# Becke fuzzy cells and the atomic size adjustment: a two-centre model

A molecular integral splits into one-centre integrals, $\int F\,d^3r=\sum_A\int w_AF\,d^3r$, if the weights $w_A(\mathbf r)$ sum to one at every point. This page defines Becke's weights, solves them in closed form for two centres on a line, and compares the solution with the general statement.

## Conventions and general statement

Let $r_A$ be the distance of a point from nucleus $A$, and $R_{AB}$ the distance between two distinct nuclei. Define

$$\mu_{AB}=\frac{r_A-r_B}{R_{AB}},\qquad p(\mu)=\tfrac32\mu-\tfrac12\mu^3,\qquad s_k(\mu)=\tfrac12\,[1-p_k(\mu)],$$

where $p_k$ is $p$ iterated $k$ times. The triangle inequality gives $-1\le\mu_{AB}\le1$, with $-1$ at $A$ and $+1$ at $B$.

Each atom also has a size parameter $\rho_A$, for instance a Bragg–Slater radius. With $\chi=\rho_A/\rho_B$, the size adjustment replaces $\mu_{AB}$ by

$$\nu_{AB}=\mu_{AB}+a\,(1-\mu_{AB}^2),\qquad a=\frac{1-\chi^2}{4\chi}\ \text{ clamped to }\ -\tfrac12\le a\le\tfrac12 .$$

The weights are normalised cell products:

$$P_A=\prod_{B\ne A}s_k(\nu_{AB}),\qquad w_A=\frac{P_A}{\sum_C P_C}.$$

Four properties follow.

1. **Partition of unity.** $\sum_A w_A=1$ at every point.
2. **Foreign nucleus.** For $a=0$, $s_k\simeq\tfrac12\left(\tfrac32\right)^{2^k-1}(1-\mu)^{2^k}$ as $\mu\to1$.
3. **Slope.** For $a=0$, $s_k'(0)=-\tfrac12\left(\tfrac32\right)^k$.
4. **Boundary.** The pair boundary $s_k(\nu_{AB})=\tfrac12$ crosses the axis between the nuclei at $r_A/r_B=\chi$, provided that $\sqrt2-1\le\chi\le\sqrt2+1$. Outside this range it stops at the nearer limit.

## Derivation

**Property 1.** The sum is one by construction if the denominator is positive. On $[-1,1]$ the derivative $p'=\tfrac32(1-\mu^2)$ is non-negative and vanishes at the ends alone. So $p$ increases from $-1$ to $1$, and $s_k$ vanishes at argument $1$ alone. The shift satisfies

$$1-\nu=(1-\mu)\,[1-a(1+\mu)],$$

which is positive for $\mu<1$ and $|a|\le\tfrac12$. For the nucleus $A$ nearest to the point, every $\mu_{AB}\le0$, hence $P_A>0$.

**Property 2.** Put $e=1-\mu$. Then

$$1-p=\tfrac12e^2(3-e)\simeq\tfrac32e^2 .$$

Each iteration squares the deviation and multiplies it by $\tfrac32$, so after $k$ steps it is $\left(\tfrac32\right)^{2^k-1}e^{2^k}$. Half of this is $s_k$.

**Property 3.** Since $p(0)=0$ and $p'(0)=\tfrac32$, the chain rule gives $p_k'(0)=\left(\tfrac32\right)^k$.

**Property 4.** On the axis between the nuclei $r_A+r_B=R_{AB}$, so the ratio $r_A/r_B=\chi$ means $\mu_0=(\chi-1)/(\chi+1)$. The condition $\nu=0$ then requires

$$a=-\frac{\mu_0}{1-\mu_0^2}=\frac{1-\chi^2}{4\chi}.$$

The clamp keeps the map from $\mu$ to $\nu$ monotonic: $d\nu/d\mu=1-2a\mu$ is non-negative on all of $[-1,1]$ exactly when $|a|\le\tfrac12$. Since $a$ decreases with $\chi$, this is the stated range of $\chi$.

## Smallest model: two centres, one iteration

Take two nuclei at distance $R$, a point on the axis between them, and $k=1$. Let $t=r_A/R$, so that $\mu=2t-1$. With

$$q=\frac{1+\nu}{2}=t\,[1+2a(1-t)]$$

the cell functions become

$$w_A=1-3q^2+2q^3,\qquad w_B=3q^2-2q^3 .$$

No normalisation is needed. Exchanging the atoms replaces $\chi$ by $1/\chi$, which reverses the sign of $a$. Therefore $\nu_{BA}=-\nu_{AB}$, and the odd function $p$ cancels in the sum.

The length of axis assigned to $A$ is also closed:

$$\frac{\ell_A}{R}=\int_0^1w_A\,dt=\frac12-\frac{2a}{5}+\frac{4a^3}{35}.$$

The terms in $a$ are odd, so $\ell_A+\ell_B=R$.

At the clamp $a=-\tfrac12$ the variable reduces to $q=t^2$, and

$$w_A=1-3t^4+2t^6 .$$

The boundary $q=\tfrac12$ lies at $t=1/\sqrt2$, which is the ratio $r_A/r_B=1+\sqrt2$.

## Numbers for two gate-oxide pairs

Consider a model Si–O pair and a model Hf–O pair, with oxygen as $B$. The assumed size parameters are 1.1 Å for Si, 1.6 Å for Hf and 0.6 Å for O. The assumed distances are 1.6 Å for Si–O and 2.1 Å for Hf–O. Each pair is treated as an isolated two-centre system.

| Quantity | Si–O model | Hf–O model |
|---|---|---|
| $\chi$ | 1.83 | 2.67 |
| $a$ before the clamp | −0.322 | −0.573 |
| $a$ used | −0.322 | −0.500 |
| $r_A/r_B$ at the boundary | 1.83 | 2.41 |
| $r_A$ at the boundary (Å) | 1.04 | 1.48 |
| $w_A$ at the midpoint, $k=1$ | 0.733 | 0.844 |
| $\ell_A/R$, $k=1$ | 0.625 | 0.686 |
| $\ell_A/R$, $k=3$ | 0.642 | 0.702 |
| $\ell_A/R$, sharp boundary | 0.647 | 0.707 |

The Si–O boundary sits at the requested ratio $\chi$. The Hf–O ratio exceeds $1+\sqrt2$, so the clamp acts: the boundary lies at 1.48 Å from Hf instead of the requested 1.53 Å.

The closed form shows what the clamp prevents. With the unclamped $a<-\tfrac12$, $q$ is negative for $0<t<1+1/(2a)$. In the Hf–O model this interval reaches 0.267 Å from Hf. Inside it $w_B=q^2(3-2q)$ is positive, and it returns to zero at the far end. Since $w_B$ also vanishes at $t=0$, the oxygen weight would have a local maximum inside this interval instead of rising monotonically from Hf to O.

## Comparison with the general statement

**More iterations.** The boundary $\nu=0$ does not depend on $k$, because $p(0)=0$. On $(0,1)$ one has $p(\mu)-\mu=\tfrac12\mu(1-\mu^2)>0$, so the iterates rise to the fixed point $1$; by oddness, negative arguments go to $-1$. The cell function therefore tends to a step, and $\ell_A/R$ tends to the sharp value $\chi_b/(1+\chi_b)$, where $\chi_b$ is the boundary ratio. In both columns the $k=3$ length lies between the $k=1$ length and this limit.

For each pair, the curves for $k=1$ and $k=3$ cross at $w_A=\tfrac12$, and the $k=3$ curve is the steeper one there. Plotted is the weight $w_A$ along the axis between the nuclei, for two atoms of equal size ($a=0$) and for the Hf–O model with its clamped $a$ of −0.500. The size adjustment moves the crossing from the midpoint to $t$ = 0.707, towards oxygen.

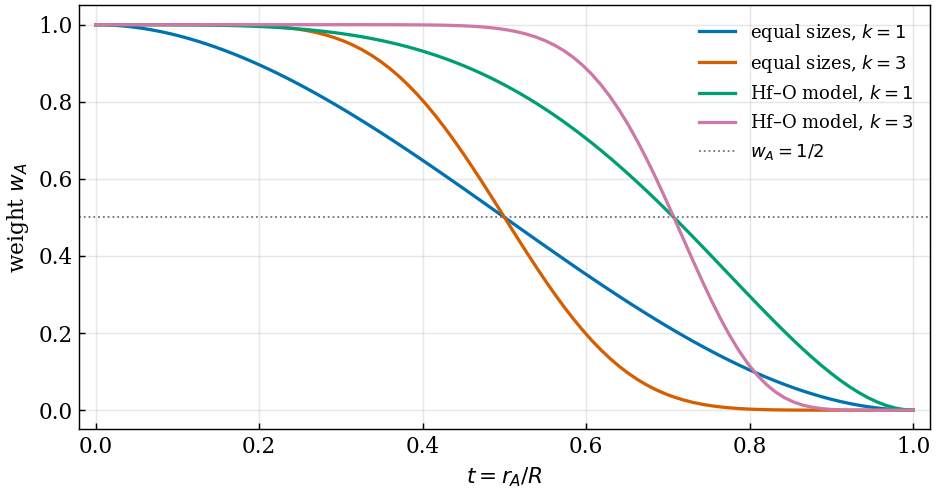

**Slope with adjustment.** When the clamp does not act, the slope at the boundary is

$$\frac{ds_k}{d\mu}\bigg|_{\mu_0}=-\frac12\left(\frac32\right)^k\frac{\chi^2+1}{2\chi}.$$

The last factor is $1-2a\mu_0$. It is at least one, so unequal sizes steepen the boundary.

**Foreign nucleus with adjustment.** Near $B$, $1-\nu\simeq(1-2a)(1-\mu)$. For $a<\tfrac12$ the order $2^k$ is kept and the prefactor gains $(1-2a)^{2^k}$. At $a=\tfrac12$, $1-\nu=\tfrac12(1-\mu)^2$ and the order doubles to $2^{k+1}$. The Hf–O model shows this from the oxygen side: $w_B=3t^4-2t^6$ starts at fourth order at the Hf nucleus, against second order for $k=1$ and $a=0$.

**Off the axis.** When the clamp does not act, the pair boundary is the surface $r_A-r_B=\mu_0R$. For $\mu_0>0$ its points have $r_A/r_B=1+\mu_0R/r_B$, which tends to $1$ far from the pair. The ratio $\chi$ is thus a statement about the axis, not about the whole surface.

**More centres.** Normalisation now does real work. At the centroid of three equal atoms on an equilateral triangle, every $\mu=0$ and each product is $\tfrac14$. The products sum to $\tfrac34$, and division gives each atom the weight $\tfrac13$. For a pair $A,B$ with a third atom $C$,

$$\frac{w_A}{w_B}=\frac{s_k(\nu_{AB})}{s_k(\nu_{BA})}\,\frac{s_k(\nu_{AC})}{s_k(\nu_{BC})}$$

wherever the denominators are non-zero. At a point of the pair boundary the first fraction is one, so $w_A=w_B$ there exactly when $s_k(\nu_{AC})=s_k(\nu_{BC})$. The two-centre model has no second fraction, and its pair boundary is the surface of equal weights.